# Linear Stark effect for arbitrary $n$ from the Runge–Lenz vector

## Question

For $n=2$ I can get the linear Stark effect of hydrogen by diagonalising a $4\times4$ matrix, but for general $n$ the matrix is $n^2\times n^2$. The shortcut is to replace $\mathbf r$, within one shell, by a multiple of the Runge–Lenz vector. Why is that allowed, and where do the factor and the sign come from? How does it lead to the Inglis–Teller field $1/(3n^5)$, and how large is that field for a Rydberg exciton in Cu₂O near $n=10$?

## Answer

The replacement works because a combination of $z$ and the $z$ component of the Runge–Lenz vector is a commutator with the unperturbed Hamiltonian, and that commutator has no matrix elements inside a shell. The eigenvalues of the Runge–Lenz component then follow from angular momentum algebra.

### 1. Premises and units

A particle of charge $-e$, with $e>0$, is bound to a charge $+Ze$ in a medium of constant relative permittivity $\varepsilon$. The motion is nonrelativistic with a scalar mass $\mu$, spin is left out, and the attraction has the Coulomb form at all distances. The vector $\mathbf r$ points from the positive to the negative charge.

A uniform static field of strength $F$ inside the medium points along $+z$ and adds the energy $eFz$. For a fixed centre, $\mu$ is the mass of the particle. For a neutral pair ($Z=1$), such as an electron and a hole, the field energy depends on the relative coordinate alone, so the centre of mass separates and $\mu$ is the reduced mass.

Measure angular momentum in $\hbar$, and length, energy and field in

$$a_*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad E_*=\frac{\hbar^2}{\mu a_*^2},\qquad F_*=\frac{E_*}{ea_*}.$$

For $\varepsilon=1$ and $\mu=m_e$ these are atomic units. The Hamiltonian becomes

$$H=H_0+Fz,\qquad H_0=-\tfrac12\nabla^2-\frac Zr .$$

The bound levels of $H_0$ are $E_n=-Z^2/(2n^2)$, each with a shell of $n^2$ states. Let $P$ project onto shell $n$. By degenerate perturbation theory, the first-order shifts $E^{(1)}$ are the eigenvalues of $F\,PzP$. All field-dependent energies below are taken to first order in $F$.

### 2. The Runge–Lenz vector in one shell

With $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$, fix the sign of the Runge–Lenz vector by

$$\mathbf A=\tfrac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-Z\frac{\mathbf r}{r}.$$

For the Coulomb Hamiltonian $H_0$, this Hermitian operator obeys Pauli's relations:

$$[H_0,\mathbf A]=0,\qquad [L_a,A_b]=i\epsilon_{abc}A_c,\qquad [A_a,A_b]=-2iH_0\,\epsilon_{abc}L_c,$$

$$\mathbf A\cdot\mathbf L=\mathbf L\cdot\mathbf A=0,\qquad \mathbf A^2=2H_0(\mathbf L^2+1)+Z^2 .$$

Both $\mathbf L$ and $\mathbf A$ commute with $H_0$, so they map the shell into itself, and there $H_0$ may be replaced by $E_n$. Define the scaled vector on the shell as

$$\mathbf K=\frac{\mathbf A}{\sqrt{-2E_n}}=\frac nZ\,\mathbf A .$$

Substitution into Pauli's relations gives

$$[L_a,K_b]=i\epsilon_{abc}K_c,\qquad [K_a,K_b]=i\epsilon_{abc}L_c,\qquad \mathbf L^2+\mathbf K^2=n^2-1. \tag{1}$$

### 3. The eigenvalues of $K_z$

Introduce $\mathbf J_\pm=\tfrac12(\mathbf L\pm\mathbf K)$. From (1) and $[L_a,L_b]=i\epsilon_{abc}L_c$,

$$[J_{\pm a},J_{\pm b}]=i\epsilon_{abc}J_{\pm c},\qquad [J_{+a},J_{-b}]=0,$$

so these are two independent angular momenta. Since $\mathbf L\cdot\mathbf K=\mathbf K\cdot\mathbf L=0$, their squares are equal:

$$\mathbf J_\pm^2=\frac{\mathbf L^2+\mathbf K^2}{4}=\frac{n^2-1}{4}=j(j+1),\qquad j=\frac{n-1}{2}.$$

The product states $|m_+,m_-\rangle$, with each projection running from $-j$ to $j$, number $(2j+1)^2=n^2$. They therefore span the shell once. They are eigenstates of $L_z=J_{+z}+J_{-z}$ and $K_z=J_{+z}-J_{-z}$, whose eigenvalues I write as

$$L_z\to m=m_++m_-,\qquad K_z\to-k,\qquad k=m_--m_+. \tag{2}$$

To find the allowed $k$ at given $m$, note that $|m|+|k|=2\max(|m_+|,|m_-|)$. The right side is at most $2j=n-1$ and differs from it by an even integer. Hence

$$n_1=\frac{n-1-|m|+k}{2},\qquad n_2=\frac{n-1-|m|-k}{2}$$

are non-negative integers, and their difference and sum give

$$k=n_1-n_2,\qquad n=n_1+n_2+|m|+1. \tag{3}$$

### 4. Replacing $\mathbf r$ by $\mathbf K$

First write $A_z$ as a differential operator. The canonical commutators give

$$(\mathbf p\times\mathbf L)_z=z\,\mathbf p^2-(\mathbf r\cdot\mathbf p)p_z+2ip_z,\qquad \mathbf p\times\mathbf L+\mathbf L\times\mathbf p=2i\mathbf p .$$

With the abbreviation $D=\mathbf r\cdot\nabla$, it follows that

$$A_z=-z\nabla^2+(D+1)\partial_z-\frac{Zz}{r}. \tag{4}$$

Next, direct differentiation gives four elementary commutators:

$$[H_0,z]=-\partial_z,\qquad [H_0,D]=-\nabla^2-\frac Zr,$$

$$[H_0,r^2]=-(2D+3),\qquad [H_0,\partial_z]=-\frac{Zz}{r^3}.$$

The product rule for commutators, together with $\partial_zD=(D+1)\partial_z$, turns these into

$$[H_0,zD]=-(D+1)\partial_z-z\nabla^2-\frac{Zz}{r},$$

$$[H_0,r^2\partial_z]=-(2D+3)\partial_z-\frac{Zz}{r}.$$

Now form the operator $G=zD+2z-2r^2\partial_z$. Adding its three contributions,

$$[H_0,G]=3(D+1)\partial_z-z\nabla^2+\frac{Zz}{r}.$$

By (4), the right side exceeds $3A_z$ by $2z\nabla^2+4Zz/r$, which is $-4zH_0$. We have thus obtained the operator identity

$$[H_0,G]=3A_z-4zH_0. \tag{5}$$

Take its matrix element between two states $\psi'$ and $\psi$ of shell $n$. The function $G\psi$ decays exponentially and has a bounded gradient at the origin, so $H_0$ can be moved onto $\psi'$ without surface terms. The left side is then

$$\langle\psi'|[H_0,G]|\psi\rangle=(E_n-E_n)\langle\psi'|G|\psi\rangle=0 .$$

On the right side, $H_0$ acts on $\psi$ and gives $E_n$. Therefore $3PA_zP=4E_n\,PzP$. The $z$ axis is arbitrary for the rotationally invariant $H_0$, so the same holds for each component. Inserting $E_n=-Z^2/(2n^2)$,

$$\boxed{P\,\mathbf r\,P=-\frac{3n^2}{2Z^2}\,P\mathbf AP=-\frac{3n}{2Z}\,\mathbf K} \tag{6}$$

### 5. The first-order shifts

By (6), the states (2) diagonalise $PzP$, with eigenvalues $3nk/(2Z)$. Multiplying by $F$ and using (3),

$$\boxed{E^{(1)}=\frac32\,\frac{nk}{Z}\,F,\qquad k=n_1-n_2,\qquad n=n_1+n_2+|m|+1} \tag{7}$$

In ordinary units this reads $E^{(1)}=\tfrac32\,nk\,ea_*F/Z$. It has three consequences.

- The integer $k$ runs from $-(n-1)$ to $n-1$, so the shell splits into $2n-1$ equally spaced levels, a distance $3nF/(2Z)$ apart.
- Level $k$ contains $n-|k|$ states, the number of pairs $(m_+,m_-)$ with that difference. At fixed $m$, $k$ changes in steps of 2, so the spacing is $3nF/Z$.
- A state with $k>0$ has $\langle z\rangle>0$. Its dipole moment $-\langle z\rangle$ opposes the field, and its energy rises.

### 6. A check of the factor and sign

Use the parabolic coordinates $u=Z(r+z)/n$ and $v=Z(r-z)/n$. In them, the $m=0$ eigenfunctions of $H_0$ are

$$\psi\propto e^{-(u+v)/2}\,\mathcal L_{n_1}(u)\,\mathcal L_{n_2}(v),\qquad n_1+n_2+1=n,$$

where $\mathcal L_q$ is a Laguerre polynomial. The volume element is proportional to $(u+v)\,du\,dv$, and $z=n(u-v)/(2Z)$, so matrix elements of $z$ carry the weight $u^2-v^2$.

Two different states of this set differ in both indices. Each term of the weight then leaves a vanishing orthogonality integral in the other variable, so $z$ is diagonal. For the diagonal elements use

$$\int_0^\infty u^s e^{-u}\mathcal L_q(u)^2\,du=1,\quad 2q+1,\quad 6q^2+6q+2\qquad (s=0,1,2).$$

These give

$$\langle z\rangle=\frac{n}{2Z}\,\frac{6(n_1-n_2)(n_1+n_2+1)}{2(n_1+n_2+1)}=\frac{3n}{2Z}(n_1-n_2),$$

in agreement with (7).

### 7. Where adjacent manifolds meet

Define $F_\times$ as the field at which the highest first-order level of shell $n$ meets the lowest first-order level of shell $n+1$. These have $k=n-1$ and $k=-n$ respectively, so

$$-\frac{Z^2}{2n^2}+\frac{3n(n-1)}{2Z}F_\times=-\frac{Z^2}{2(n+1)^2}-\frac{3(n+1)n}{2Z}F_\times .$$

Collecting the field terms on the left and the zero-field gap on the right,

$$\frac{3n^2}{Z}F_\times=\frac{Z^2(2n+1)}{2n^2(n+1)^2}.$$

Solving for the field,

$$F_\times=\frac{Z^3(2n+1)}{6n^4(n+1)^2}=\frac{Z^3}{3n^5}\left[1-\frac{3n+2}{2(n+1)^2}\right]. \tag{8}$$

This decreases with $n$, so of its two neighbours, shell $n$ meets shell $n+1$ first. The bracket tends to 1 as $n\to\infty$, which leaves the Inglis–Teller field

$$\boxed{F_{\rm IT}=\frac{Z^3}{3n^5}} \tag{9}$$

For hydrogen this is $1/(3n^5)$ in atomic units. It is the large-$n$ form of the first-order crossing field. At finite $n$ the bracket in (8) is less than 1, so $F_\times<F_{\rm IT}$.

### 8. An exciton with $n=10$ in Cu₂O

Model the exciton as a neutral pair ($Z=1$) obeying the premises of section 1. For $\varepsilon$ take the static dielectric constant of Cu₂O, 7.5 (compiled value, Kavoulakis 1997, temperature not stated). For the reduced mass take an assumed value of 0.4 $m_e$. The numbers that follow belong to this hydrogenic model with its assumed mass.

The units are $a_*$ = 0.992 nm, $E_*$ = 194 meV and $F_*$ = 1.95 × 10⁶ V/cm. The $n=10$ shell is bound by $E_*/(2n^2)$ = 0.968 meV and lies 168 µeV below the $n=11$ shell.

Apply an internal field of 2 V/cm. By (7), the shell splits into 19 levels with spacing $\tfrac32 n\,ea_*F$ = 2.98 µeV. The outermost levels, $k=\pm9$, have a mean electron–hole displacement along the field of ±134 nm and shift by ±26.8 µeV.

At this field the top of the $n=10$ manifold is still 108 µeV below the bottom of the $n=11$ manifold. The Inglis–Teller formula (9) gives $F_{\rm IT}$ = 6.50 V/cm, and the bracket in (8) equals 0.868. The first-order levels of the two manifolds therefore meet at $F_\times$ = **5.64 V/cm**.

As the field $F$ grows, the highest level of shell $n=10$ rises and the lowest level of shell $n=11$ falls, while the central levels $k=0$ stay fixed to first order. The plot shows these four energies, measured from the zero-field ionisation limit, for $\varepsilon$ = 7.5 and $\mu$ = 0.4 $m_e$. The two outer levels close the gap of 168 µeV at $F_\times$, before the field reaches the Inglis–Teller value $F_{\rm IT}$.

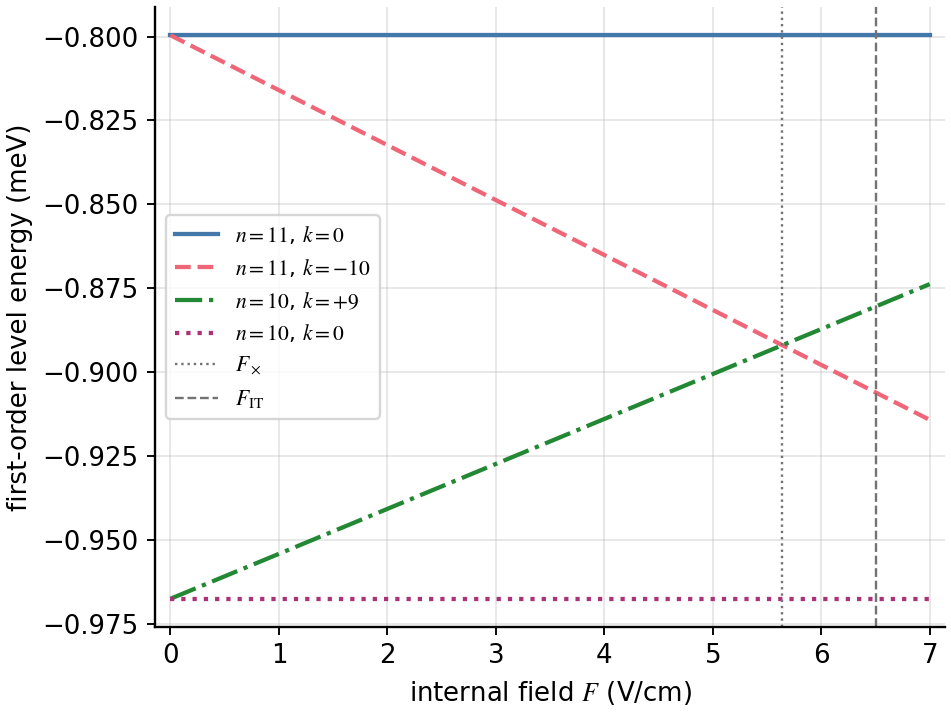

